## Steam oxidation at higher pressure: which way do the temperature and the phosphorus diffusion move?

I grow an oxide in steam at 1 atm and 950 °C on silicon that has phosphorus below the surface. I then raise the steam pressure to 10 atm and lower the temperature, so that the same thickness grows in the same time. My model has linear growth with an assumed activation energy of 2.0 eV and intrinsic phosphorus diffusion with an assumed activation energy of 3.6 eV.

Starting from that plan, I change one thing at a time:

1. The final pressure is 20 atm instead of 10 atm.
2. The 1 atm run starts at 1000 °C instead of 950 °C.
3. The growth activation energy is an assumed 2.4 eV instead of 2.0 eV.
4. The high-pressure run may take twice as long as the 1 atm run, for the same thickness.
5. The high-pressure run stays at 950 °C and is shortened instead, for the same thickness.

In each case, does the phosphorus $Dt$ product rise or fall compared with the original plan, and by how much? What happens to the temperature?

---

## Answer

**Compared with the original plan, changes 1 and 4 lower the phosphorus $Dt$ product of the high-pressure run, and changes 2, 3 and 5 raise it. The temperature of that run falls in changes 1 and 4 and rises in changes 2, 3 and 5.** Change 4 is the surprising one: the longer run diffuses the phosphorus less.

### The model

Let run 1 be the low-pressure run and run 2 the high-pressure run. Both start from a bare surface, stay in the linear regime and are isothermal, with ramps left out. The thickness $x$ and the diffusivity $D$ are

$$x = C\,p\,t\,e^{-E/kT},\qquad D = D_0\,e^{-E_D/kT},$$

where $p$ is the steam pressure, $T$ the absolute temperature, $k$ Boltzmann's constant, and $C$ and $D_0$ are the same in both runs. Define

$$r=\frac{p_2}{p_1},\qquad s=\frac{t_2}{t_1},\qquad \gamma=\frac{E_D}{E},\qquad u=\frac{1}{kT_2}-\frac{1}{kT_1}.$$

Equal thickness requires $r\,s\,e^{-Eu}=1$, so $u=\ln(rs)/E$, or

$$\frac{1}{T_2}=\frac{1}{T_1}+\frac{k}{E}\ln(rs).$$

The ratio of the two diffusion products is then

$$Q=\frac{D_2t_2}{D_1t_1}=s\,e^{-E_Du}=s\,(rs)^{-\gamma}.$$

For equal times, $s=1$, these become

$$\frac{1}{T_2}=\frac{1}{T_1}+\frac{k}{E}\ln\frac{p_2}{p_1},\qquad Q=\left(\frac{p_2}{p_1}\right)^{-E_D/E}.$$

A value $Q<1$ is a saving. The prefactors $C$ and $D_0$ have cancelled, so neither is needed.

The oxide thickness is taken to be the same in all cases. In changes 1, 3, 4 and 5 the low-pressure run also keeps its temperature and time, with $C$ in change 3 set accordingly. Then $D_1t_1$ is unchanged, and the $Dt$ product of the high-pressure run changes in proportion to $Q$. In change 2 the low-pressure run itself changes, and $D_1t_1$ with it.

### Reasoning first

It helps to eliminate the time. Since $s=e^{Eu}/r$,

$$Q=\frac{1}{r}\,e^{-(E_D-E)u}.$$

At fixed thickness, pressure gives a factor $1/r$ by itself. Cooling ($u>0$) gives a further reduction if $E_D>E$, because it then slows the dopant by a larger factor than it slows the oxide. Your model has $\gamma=$ 1.80, so this condition is met.

**Change 1, more pressure.** At the old $T_2$ the oxide would now grow twice as fast. The run must be cooled until growth has halved again. The same cooling multiplies $D$ by $2^{-\gamma}$, which is less than one half. Prediction: $T_2$ falls, and $Q$ falls by the factor $2^{-\gamma}$.

**Change 2, hotter start.** The pressure ratio fixes the step in $1/T$, whatever the starting temperature. With $a=(k/E)\ln r$, the temperature drop is

$$T_1-T_2=\frac{aT_1^2}{1+aT_1},$$

and its derivative with respect to $T_1$, $aT_1(2+aT_1)/(1+aT_1)^2$, is positive. So the drop in kelvin grows, while $Q$, which compares the high-pressure run with the new, hotter low-pressure run, stays the same.

The high-pressure run is nevertheless hotter than in the original plan: $1/T_2$ decreases by as much as $1/T_1$. For the same thickness its time is proportional to $e^{E/kT_2}/p_2$, so its diffusion product is proportional to $e^{-(E_D-E)/kT_2}/p_2$. With the new starting temperature $T_1'$, the product changes by the factor

$$\exp\left[\frac{E_D-E}{k}\left(\frac{1}{T_1}-\frac{1}{T_1'}\right)\right],$$

which is above 1 for $E_D>E$. Prediction: $T_2$ rises, and the $Dt$ product rises by this factor.

**Change 3, larger growth activation energy.** Growth now responds more strongly to cooling, so a smaller drop offsets the same pressure ratio. The dopant is cooled less. Prediction: $T_2$ rises, and $Q=r^{-E_D/E}$ rises with it.

**Change 4, twice the time.** Two effects compete. The dopant has twice as long to move, but growth must be half as fast, so the run is cooler and $D$ is multiplied by $2^{-\gamma}$. The net factor is $2^{1-\gamma}$, which is below 1 for $\gamma>1$. Prediction: $T_2$ falls and $Q$ falls.

**Change 5, pressure spent on time.** There is no cooling, so $u=0$, $s=1/r$ and $Q=1/r$. The further reduction through cooling is lost. Prediction: $Q$ rises by the factor $r^{\gamma-1}$ compared with the original plan.

### Now the numbers

For the original plan, $r=$ 10 and $T_1=$ 1223.2 K. The step in inverse temperature is

$$a=\frac{k}{E}\ln r,$$

with the value 9.92 × 10⁻⁵ K⁻¹. Added to $1/T_1=$ 8.176 × 10⁻⁴ K⁻¹, it gives $T_2=$ 1090.8 K, or 818 °C. The diffusion product is multiplied by $Q=$ 0.0158. The diffusion length $2\sqrt{Dt}$ is multiplied by $\sqrt Q=$ 0.126.

The same formulas give the five changes. The last column gives the $Dt$ product of the high-pressure run relative to that of the original plan.

| Case | $T_2$ (°C) | $T_1-T_2$ (K) | $Q$ | $D_2t_2/(D_2t_2)_{\text{plan}}$ |
|---|---:|---:|---:|---:|
| Original plan | 818 | 132 | 0.0158 | 1 |
| 1. Final pressure 20 atm | 783 | 167 | 0.00455 | 0.287 |
| 2. Start at 1000 °C | 857 | 143 | 0.0158 | 1.82 |
| 3. $E=$ 2.4 eV | 838 | 112 | 0.0316 | 2.00 |
| 4. Twice the time | 783 | 167 | 0.00910 | 0.574 |
| 5. Same temperature, shorter run | 950 | 0 | 0.100 | 6.31 |

All five signs agree with the reasoning. The values belong to the model with its assumed activation energies.

Changes 1 and 4 end at the same temperature, because the growth condition contains pressure and time through the product $rs$, and each change doubles it. Their diffusion products differ by a factor of 2, since the dopant in change 4 spends twice as long at that temperature.

### What decides the sign for time

Changes 4 and 5 are two points on one curve. At fixed pressure ratio and fixed thickness,

$$\frac{d\ln Q}{d\ln s}=1-\gamma.$$

- For $E_D>E$, a longer and cooler run diffuses the dopant less.
- For $E_D=E$, every choice of time gives $Q=1/r$.
- For $E_D<E$, a shorter and hotter run diffuses the dopant less.

With your activation energies the first case applies. At 10 atm, use the pressure to lower the temperature rather than to shorten the run, and if the schedule allows more time, use that to lower the temperature as well.

The time ratio $s$ runs along the horizontal axis of the plot of $Q$, with the pressure ratio fixed at $r=$ 10, the growth activation energy at $E=$ 2.0 eV, and $T_2$ adjusted to keep the thickness the same. The curve for your model falls as the run gets longer, the one for $E_D=E$ is flat, and the one for $E_D=E/2$ rises. All three cross at $s=1/r$, where the high-pressure run stays at the starting temperature, as in change 5.

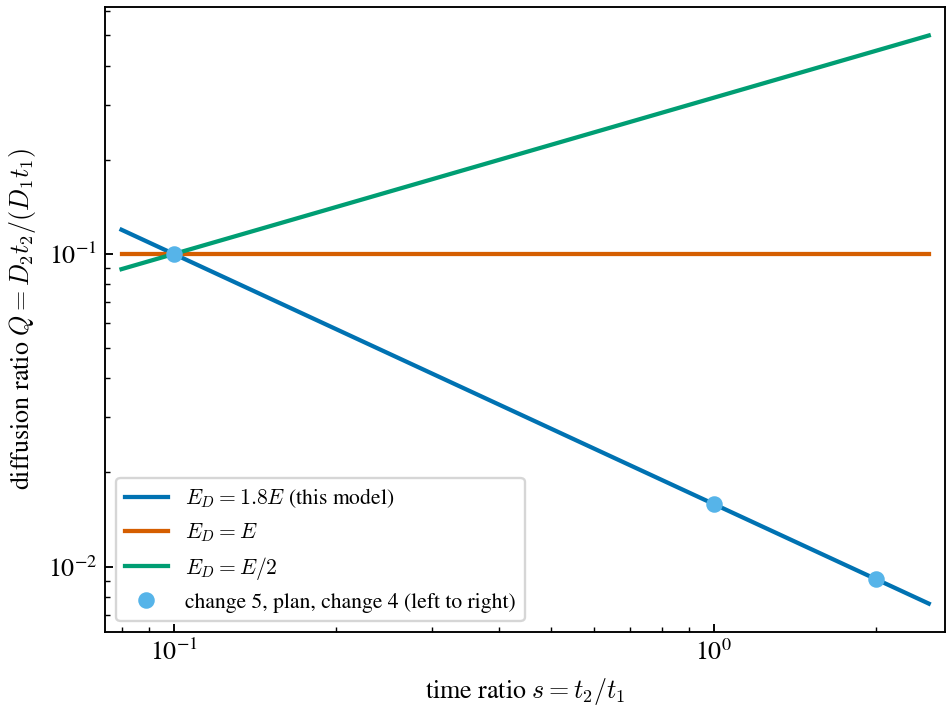

